Notes beside the crossover width of a barrierless line

THE STATEMENT

Two lines fill trenches of equal width w and equal height H. One holds copper (index C) between two sidewall barriers, each of thickness b. The other holds a metal M without a barrier. The resistivity of each metal is ρ = r + K/(conducting width). The two lines have equal resistance per length when

(r_C (w − 2b) + K_C) w² = (r_M w + K_M)(w − 2b)².

If the size terms K dominate and K_M > K_C, the crossover width is

w* = 2b / (1 − √(K_C/K_M)).

The notes below take the statement phrase by phrase.

Note 1, at "lines of equal width and height": the premises

The width w is the full width of the trench. The current flows along the trench. Five premises are used.

(a) The barriers cover the sidewalls and carry no current. The copper therefore has the conducting width u = w − 2b, with u > 0, and the full height H.
(b) The metal M has the conducting width w and the same height H.
(c) The lines are tall in this sense: the top and bottom faces add nothing to the resistivity, so r and K do not depend on H.
(d) In each line the resistivity is uniform over the cross-section, and r and K do not depend on the width.
(e) All of r_C, r_M, K_C, K_M and b are positive, and r_M > r_C. The metal M is thus the poorer conductor in the wide limit.

The coefficient r is a resistivity. The coefficient K is a resistivity times a length.

Note 2, at "K/(conducting width)": which width belongs to copper

The size term of copper contains u, because the copper ends at the inner faces of the barriers. Hence

ρ_C = r_C + K_C/u,  ρ_M = r_M + K_M/w.

The barrier acts twice. It reduces the area that carries current, and it raises the resistivity of the copper that remains.

Putting w in place of u in the size term of copper would lose the second effect. The size terms alone would then balance at K_C/(w u) = K_M/w², that is K_C w = K_M u, which gives w = 2b/(1 − K_C/K_M). The square root in the correct result is the trace of the second effect, as Note 6 shows.

Note 3, at "equal resistance per length": from resistivity to the cubic

The resistance per length is the resistivity divided by the conducting area:

R_C = ρ_C/(H u) = (r_C u + K_C)/(H u²),
R_M = ρ_M/(H w) = (r_M w + K_M)/(H w²).

Their difference over a common denominator is

R_C − R_M = P/(H u² w²),
P = (r_C u + K_C) w² − (r_M w + K_M) u².

For w > 2b the denominator is positive. Clearing it therefore neither adds nor removes a crossover in this range, and P = 0 with u = w − 2b is the stated equation. The sign of P also names the better line: P > 0 means that M has the lower resistance, and P < 0 means that copper has it.

The height has cancelled from the condition. Equality can also be written as

ρ_M/ρ_C = w/u.

At the crossover, M has the higher resistivity, by the factor by which its conducting width exceeds that of copper.

Note 4, at "the crossover width": why there is one and no more

A cubic can have three real roots, so the phrase needs a proof. Put w = u + 2b into P and collect powers of u:

P = (r_C − r_M) u³
  + (K_C − K_M + 4b r_C − 2b r_M) u²
  + (4b K_C + 4b² r_C) u
  + 4b² K_C.

The coefficient of u³ is negative by premise (e). The last two coefficients are positive. The coefficient of u² may have either sign or vanish. In each of these cases the sequence of nonzero coefficients changes sign once. Descartes' rule of signs then gives exactly one positive root u*, and this root is simple. The crossover width is w* = u* + 2b.

At u = 0 the polynomial equals 4b² K_C, which is positive. For large u it is negative. Hence

M has the lower resistance for 2b < w < w*,
copper has the lower resistance for w > w*.

The proof above uses r_M > r_C. It does not use K_M > K_C. The second inequality enters with the closed formula.

Note 5, at "size terms dominate": what the limit means

Multiply both r_C and r_M by a number ε, keep K_C, K_M and b fixed, and let ε tend to zero. The ratio r_C/r_M stays fixed, so premise (e) holds for every ε > 0. The condition P = 0 tends to

K_C w² = K_M u².

The next note solves this equation. Note 8 finds how the root moves when ε is small but not zero.

Note 6, at the square root: which sign, and why K_M > K_C

Define s = √(K_C/K_M). The limiting equation becomes u² = s² w², so u = s w or u = −s w. Both u and w are positive, which excludes the second choice. The excluded choice would give w = 2b/(1 + s), a trench narrower than its two barriers.

The first choice gives w − 2b = s w, so (1 − s) w = 2b. A positive solution requires s < 1, that is K_M > K_C. Then

w₀ = 2b/(1 − s) = 2b/(1 − √(K_C/K_M)),  u₀ = s w₀.

This is the closed formula of the statement. The subscript 0 keeps this limiting width apart from the root w* of the full equation.

If K_M ≤ K_C, then w > u gives K_C w² > K_M u² at every w > 2b. In the pure size limit M then has the lower resistance at every permitted width, and no crossover exists. With nonzero bulk terms and r_M > r_C, Note 4 still supplies a crossover. The bulk terms create it.

Note 7, at "the full equation": bounds without solving the cubic

Let t = u/w be the fraction of the trench width that copper fills. Then 0 < t < 1 and w = 2b/(1 − t), so w increases with t. Let q = r_C/r_M, which is below 1 by premise (e). Dividing P = 0 by w² gives

r_C t w + K_C − t² (r_M w + K_M) = 0,

and grouping the bulk terms and the size terms gives

r_M w t (q − t) + K_M (s² − t²) = 0.

If t is smaller than both q and s, both terms are positive. If t is larger than both, both terms are negative. If t equals one of two different values q and s, one term vanishes and the other does not. None of these cases solves the equation. For q ≠ s, the solution therefore lies strictly between q and s. For q = s, it is t = s.

When s < 1, the crossover width lies between

w_q = 2b/(1 − q) = 2b/(1 − r_C/r_M)  and  w₀ = 2b/(1 − s).

The width w_q is the crossover of the bulk terms alone: with K_C = K_M = 0 the condition reads r_C w = r_M u. It contains no square root, because each bulk term has one inverse power of the conducting width, while each size term has two.

The order of q and s gives the direction of the error of the closed formula:

q < s: w* < w₀, and the closed formula is too large;
q > s: w* > w₀, and the closed formula is too small;
q = s: w* = w₀, whatever the size of the bulk terms.

When s ≥ 1, the same argument leaves the lower bound w* > w_q.

Note 8, at "dominate": a measure of dominance

The full condition can be put in the form of the limiting one. Write P = 0 as u²/w² = κ, with

κ = (K_C + r_C u)/(K_M + r_M w).

Taking the positive root gives

w* = 2b/(1 − √κ),

where κ is evaluated at w* itself. This is a self-consistent form of the full equation. The bulk terms act as additions to K_C and K_M.

For small bulk terms, define their ratios to the size terms at the limiting crossover:

x_C = r_C u₀/K_C,  x_M = r_M w₀/K_M.

Both are proportional to ε. To first order, κ = s² (1 + x_C − x_M), because replacing w* by w₀ inside x_C and x_M changes κ in second order. The change of ln κ is therefore x_C − x_M.

The response of the width follows from ln w = ln(2b) − ln(1 − √κ):

d ln w/d ln κ = √κ/(2(1 − √κ)).

At κ = s² this gives the relative shift to first order,

D = (w* − w₀)/w₀ = s (x_C − x_M)/(2(1 − s)).

Now insert u₀ = s w₀, K_C = s² K_M and w₀ = 2b/(1 − s). The ratios become x_C = r_C w₀/(s K_M) and x_M = r_M w₀/K_M, so that

D = b (r_C − s r_M)/(K_M (1 − s)²).

The sign agrees with Note 7: D is negative when q < s.

The expansion is legitimate because w₀ is a simple root of the limiting equation. The derivative of K_C w² − K_M (w − 2b)² at w₀ is 2K_C w₀ − 2K_M u₀ = −4b s K_M, which is not zero. The implicit function theorem then gives a root that moves smoothly from w₀ as ε grows from zero, and Note 4 identifies it as w*.

The square of 1 − s in the denominator matters. If K_C approaches K_M from below at fixed r_C, r_M, K_M and b, the numerator tends to b (r_C − r_M), which is not zero, and |D| grows without bound. Nearly equal size coefficients push w₀ to large widths, where the bulk terms count. The size terms dominate at the predicted crossover if x_C ≪ 1 and x_M ≪ 1. For the closed formula, the first-order relative shift must be small as well: |D| ≪ 1, that is s |x_C − x_M| ≪ 2(1 − s).

Note 9, at "barrierless ruthenium against copper": a numerical case

The case is a model pair. Metal M stands in the place of barrierless ruthenium, and metal C in the place of copper between tantalum nitride barriers of b = 2 nm on each sidewall. The barriers carry no current by premise (a). The four resistivity coefficients are assumed:

r_C = 20 Ω nm,  K_C = 600 Ω nm²,
r_M = 80 Ω nm,  K_M = 1000 Ω nm².

The results below belong to this model and are not measured properties of the named materials.

Step 1, the two ratios. They are q = r_C/r_M = 0.250 and s = √(K_C/K_M) = 0.775. Since q < s < 1, Note 7 places the crossover between w_q and w₀.

Step 2, the bounds. The bulk terms alone give w_q = 5.33 nm. The size terms alone give w₀ = 17.7 nm.

Step 3, the test of dominance. At w₀ the ratios of bulk to size terms are x_C = 0.458 and x_M = 1.42. The first-order shift is D = −1.65, whose magnitude exceeds 1. The ratio x_M exceeds 1 as well. The size terms therefore do not dominate here, so w₀ serves as an upper bound and the full equation has to be solved.

Step 4, the full equation. Its root above 2b is

w* = 10.8 nm,

with a conducting copper width u* = 6.77 nm.

Step 5, the check. At w* the resistivities are ρ_C = 109 Ω nm and ρ_M = 173 Ω nm. Their ratio ρ_M/ρ_C = 1.59 equals w*/u* = 1.59, as Note 3 requires. For a chosen height H = 40 nm, both lines have a resistance per length of 0.401 Ω/nm.

Step 6, the two sides of the crossover.

Trench width 8 nm: R_C/R_M = 1.66. M has the lower resistance.
Trench width 16 nm: R_C/R_M = 0.655. Copper has the lower resistance.

At the second width the size terms alone would give R_C/R_M = 1.07 and would name M as the better line. The bulk terms reverse that verdict, because this width lies between w* and w₀. For this model pair, the barrierless line has the lower resistance in trenches wider than 2b and narrower than 10.8 nm.

The plot below shows R_C/R_M against the trench width w, for the full equation and for the size terms alone, with b = 2 nm and the four assumed coefficients held fixed. The full curve falls through 1 at w* = 10.8 nm, while the curve of the size terms reaches 1 only at w₀ = 17.7 nm. Between these two widths the size terms alone name M as the better line, although copper has the lower resistance.

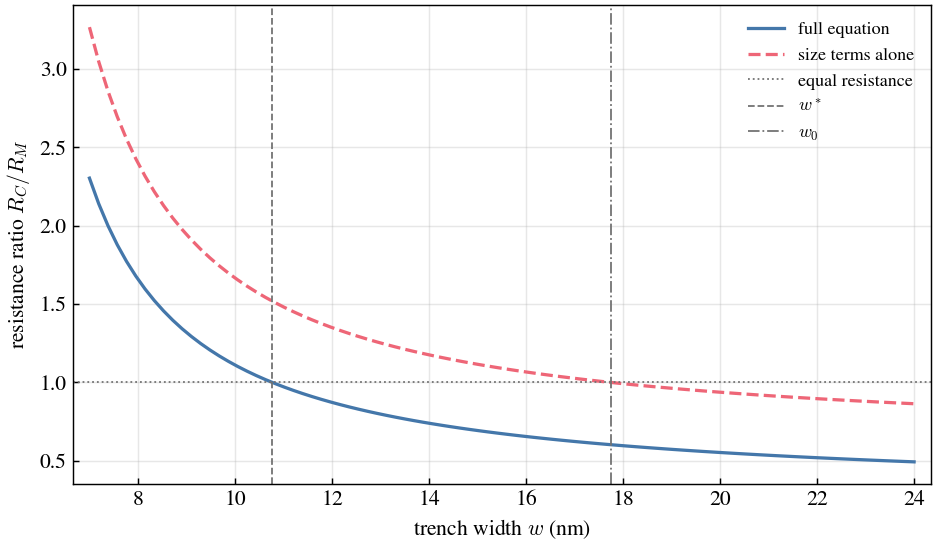

